**Absence of oscillations in a two-node SRAM cell**

**1. Premises and conventions**

The state of the cell is the pair of storage-node voltages V = (V1, V2), measured from ground. Ii is the total static current that leaves node i through the transistors. It is positive when it discharges the node. A prime on a voltage denotes its time derivative. The premises are as follows.

(P1) Supply, wordline and bitlines have constant voltages. Each node has a constant capacitance to fixed potentials, C1 > 0 and C2 > 0, with no capacitance between the nodes. Charge conservation then gives

C1 V1′ = −I1(V1, V2),  C2 V2′ = −I2(V1, V2).  (1)

(P2) I1 and I2 are continuously differentiable on an open rectangle R of the (V1, V2) plane. R may be the whole plane.

(P3) The output conductances are positive throughout R: ∂I1/∂V1 > 0 at fixed V2, and ∂I2/∂V2 > 0 at fixed V1.

(P4) The equilibria, the points where I1 = I2 = 0, are isolated.

Claim. Under P1 to P3 there is no periodic orbit in R. If P4 holds as well, every trajectory that stays in a compact subset of R for all t ≥ 0 converges to one equilibrium.

**2. The divergence and periodic orbits**

Write (1) as V′ = f(V), with f = (−I1/C1, −I2/C2). Differentiating each component with respect to its own voltage gives

div f = −(1/C1) ∂I1/∂V1 − (1/C2) ∂I2/∂V2 < 0.  (2)

The cross derivatives ∂I1/∂V2 and ∂I2/∂V1 do not enter (2), so the regenerative coupling of the two inverters may have any strength.

Let Γ be a simple closed, piecewise smooth curve in R, with interior Ω and outward unit normal ν. A rectangle has no holes, so Ω lies in R, and Green's theorem gives

∮ f·ν ds = ∬ div f dA,  (3)

with the right-hand integral taken over Ω. If Γ were a periodic orbit, f would be tangent to it and the left side would be zero. The right side is negative by (2). Hence there is no periodic orbit in R.

The same contradiction excludes a simple closed loop made of hyperbolic saddles and orbits that connect them. The orbits meet each saddle along a definite tangent, so the loop is piecewise smooth, and f has no normal component on it. The absence of saddle loops is therefore a consequence of P1 to P3 and needs no separate premise.

**3. Limit points are equilibria**

Let V(t) stay in a compact subset of R for t ≥ 0. Its limit set ω consists of all points that V(t) approaches along some sequence of times tending to infinity. For a trajectory in a compact set, ω is nonempty, compact and connected. Suppose that ω contains a point p with f(p) ≠ 0. The following steps lead to a contradiction.

Step 1: local coordinates. Let n be a unit vector perpendicular to f(p). Give the coordinates (s, u) to the point reached after time s by the trajectory that starts at p + u n. At p the derivatives of this map with respect to s and u are f(p) and n, which are linearly independent. By the inverse function theorem, (s, u) are valid coordinates in a neighbourhood B of p, given by |s| < δ and |u| < δ. Choose δ so small that the closure of B is compact and lies in R. Inside B the flow keeps u fixed and increases s at unit rate. Let Σ be the straight segment s = 0. Every complete passage through B crosses Σ once, towards s > 0.

Step 2: successive crossings. Because p is in ω, V(t) crosses Σ at arbitrarily late times, and the values of u at these crossings have 0 as an accumulation point. Each passage through B takes the time 2δ, so the crossings form a sequence t1 < t2 < … that tends to infinity. Let their positions be u1, u2, …. No two positions coincide, since a repeated point would make the orbit periodic, which Section 2 excludes.

Step 3: a closed curve. Join the trajectory arc from tk to tk+1 with the segment Sk of Σ between uk and uk+1. The arc does not intersect itself and meets Σ at its ends alone, so the result is a simple closed curve. Let Ωk be its interior. The arc carries no flux, and (3) reduces to

(inward flux through Sk) = ∬ (−div f) dA > 0,  (4)

with the integral taken over Ωk. The flow crosses Σ in one direction, so (4) shows that it enters Ωk at every point of Sk. The side s > 0 next to Sk is inside Ωk and the side s < 0 is outside.

Step 4: the crossings are ordered. Choose the sign of n so that u2 > u1, and suppose that uk+1 > uk. Inside B the closed curve consists of three pieces: Sk, the outgoing line u = uk with s ≥ 0, and the incoming line u = uk+1 with s ≤ 0. Any further piece in B would bring a further crossing of Σ. These pieces divide B into two connected parts. The part that touches Sk from s > 0 contains every point of B with u > uk+1 and lies in Ωk. The other part contains every point with u < uk and lies outside.

Just after tk+1 the trajectory has u = uk+1 > uk and s > 0, so it is inside Ωk. It cannot leave: uniqueness of solutions forbids it to cross the arc, and through Sk the flow enters. Its next crossing of Σ therefore lies in Ωk, which gives uk+2 > uk+1. By induction the sequence uk increases. As 0 is one of its accumulation points, uk tends to 0 from below.

Step 5: contradiction. Since uk+1 < 0, every Ωk contains the fixed region B⁺, the part of B with u > 0. Let m be the integral of −div f over B⁺. It is positive by (2) and does not depend on k. Let M be the maximum of |f| on the closure of B. The coordinate u measures length along Σ, so (4) gives

m ≤ ∬ (−div f) dA ≤ M (uk+1 − uk),  (5)

with the integral taken over Ωk. The right side tends to zero because uk converges, while m is fixed and positive. This is impossible, so every point of ω is an equilibrium.

Check of (4). In polar coordinates, the linear focus r′ = −a r, θ′ = 1 with a > 0 has divergence −2a. The turn r = exp(−aθ), 0 ≤ θ ≤ 2π, is closed by a radial segment, across which the speed is r. The inward flux is the integral of r from exp(−2πa) to 1, which is [1 − exp(−4πa)]/2. The enclosed area is [1 − exp(−4πa)]/(4a), and its product with 2a is the same number.

**4. Convergence**

By Section 3, ω consists of equilibria. By P4 they are isolated, and a connected set of isolated points is a single point q. If V(t) did not converge to q, there would be times tending to infinity at which it stayed at least a fixed distance from q. Compactness would then supply a second limit point, in contradiction to ω = {q}. Hence V(t) → q, which completes the proof of the claim.

**5. A six-transistor cell during a write**

The premises are now verified for a model cell. Let φ = kB T/q be the thermal voltage, with q here the elementary charge, and define

F(v) = ln²[1 + exp(v/2φ)],
F′(v) = ln[1 + exp(v/2φ)] / {φ [1 + exp(−v/2φ)]} > 0.  (6)

Here F′ is the derivative with respect to v. Both of its factors, ln[1 + exp(v/2φ)] and 1/[1 + exp(−v/2φ)], are positive and increase with v, so F′ increases too.

Each transistor current is assumed to be a coefficient times a difference of two values of F, one for each channel end. The coefficients are Kn for pull-down, Ka for access and Kp for pull-up transistors, and all threshold magnitudes equal VT. For a node at voltage V, with the opposite node at U, the wordline at VW and its bitline at VB, the current leaving the node is

I(V, U; VB) = Kn [F(U − VT) − F(U − VT − V)]
 + Ka [F(VW − VT − VB) − F(VW − VT − V)]
 − Kp [F(VDD − U − VT) − F(V − U − VT)].  (7)

The cell has I1 = I(V1, V2; VB1) and I2 = I(V2, V1; VB2), with both bitlines fixed between 0 and VDD.

Positive output conductance. Differentiation of (7) at fixed U gives

∂I/∂V = Kn F′(U − VT − V) + Ka F′(VW − VT − V) + Kp F′(V − U − VT) > 0.  (8)

This is P3 on the whole plane. P2 holds because F is smooth.

Bounded trajectories. At V = 0 the pull-down term of (7) vanishes, the access term is at most zero and the pull-up term is negative, so I < 0. At V = VDD the pull-up term vanishes, the access term is at least zero and the pull-down term is positive, so I > 0. These signs hold for every U. By (8), I stays negative for V < 0 and positive for V > VDD. A node voltage outside the interval from 0 to VDD therefore moves towards it, and one inside cannot leave. Every trajectory is bounded for t ≥ 0, and every equilibrium has both voltages strictly between 0 and VDD.

Isolated equilibria. By (8) and the signs just found, I1 = 0 has one solution V1 = g1(V2) for each V2, and I2 = 0 has one solution V2 = g2(V1) for each V1. F is real-analytic, so g1 and g2 are real-analytic by the implicit function theorem. Equilibria are the zeros of H(V1) = g1(g2(V1)) − V1. Since H(0) > 0, H is not identically zero, and an analytic function of this kind has finitely many zeros between 0 and VDD. This is P4. Every trajectory of the model cell thus settles to an equilibrium.

Locating the final state. At fixed V,

∂I/∂U = Kn [F′(U − VT) − F′(U − VT − V)] + Kp [F′(VDD − U − VT) − F′(V − U − VT)].  (9)

For 0 < V < VDD both brackets are positive because F′ increases. Together with (8) this makes g1 and g2 decreasing functions. Any equilibrium has V2 > 0, hence V1 < g1(0), hence V2 > g2(g1(0)), and so on. Starting from V2 < VDD gives bounds on the opposite sides. Repeated use of g1 and g2 encloses all equilibria.

**6. Numerical illustration**

Take T = 300 K, VDD = VW = 0.8 V, and a write that pulls node 1 low with bitlines held at VB1 = 0.1 V and VB2 = VDD. The assumed model parameters are VT = 0.3 V, Kn = 500 nA, Ka = 300 nA, Kp = 120 nA and C1 = C2 = C = 0.5 fF. The thermal voltage is φ = 25.9 mV.

The first upper bound is V1 < g1(0) = 255 mV. Three applications of g1 from this side and two from the other give bounds on V1 less than 1 µV apart. One more application of g2 to each gives bounds on V2 that are also less than 1 µV apart. Within these bounds every equilibrium is at

V1 = 35.0 mV,  V2 = 0.800 V.

The cell starts at V1 = VDD, V2 = 0, and by the claim it must settle there. Node 1 is written low and node 2 high.

Compared with its course at V2 = 0, the current I1 as a function of V1 crosses zero at a lower voltage when V2 is held at VDD/2, and at a still lower one when V2 = VDD; the supply, wordline and bitline voltages are those of the write, with VB1 = 0.1 V. Each curve has a single zero, which is g1(V2), and it moves from 255 mV at V2 = 0 to 35.0 mV at V2 = VDD. These two end values are the first upper and lower bounds on V1 at any equilibrium.

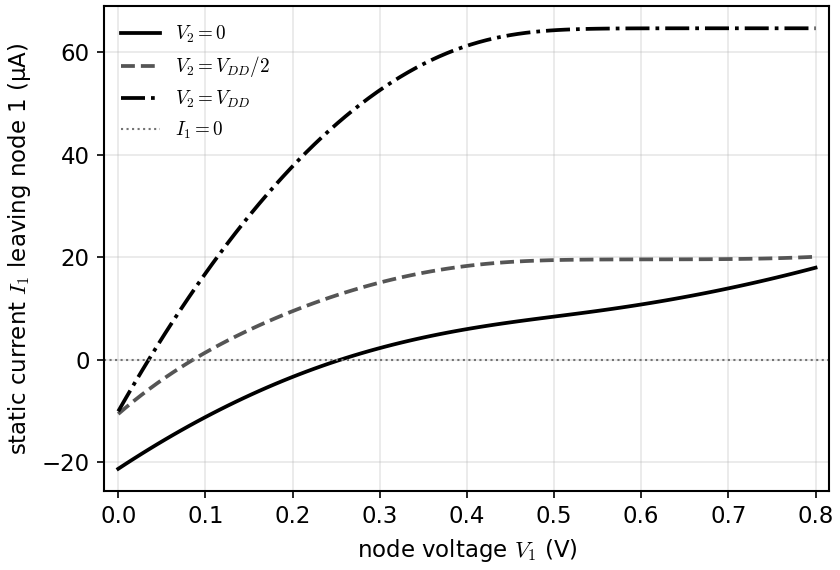

Equation (2) gives the following values.

| State | −div f (1/ps) |
|---|---|
| Start, V1 = VDD, V2 = 0 | 0.688 |
| Final equilibrium | 0.640 |

Near the final equilibrium, let Gij = ∂Ii/∂Vj. Small deviations decay with the rates

λ± = (G11 + G22)/(2C) ± √{[(G11 − G22)/(2C)]² + G12 G21/C²}.  (10)

By (9), G12 and G21 are positive, so the square root is real. Both rates are positive here, with decay times 1/λ+ = 1.80 ps and 1/λ− = 12.0 ps. The linearised approach to the written state therefore has no oscillating component, and the nonlinear result excludes a sustained oscillation from any initial state of this model cell.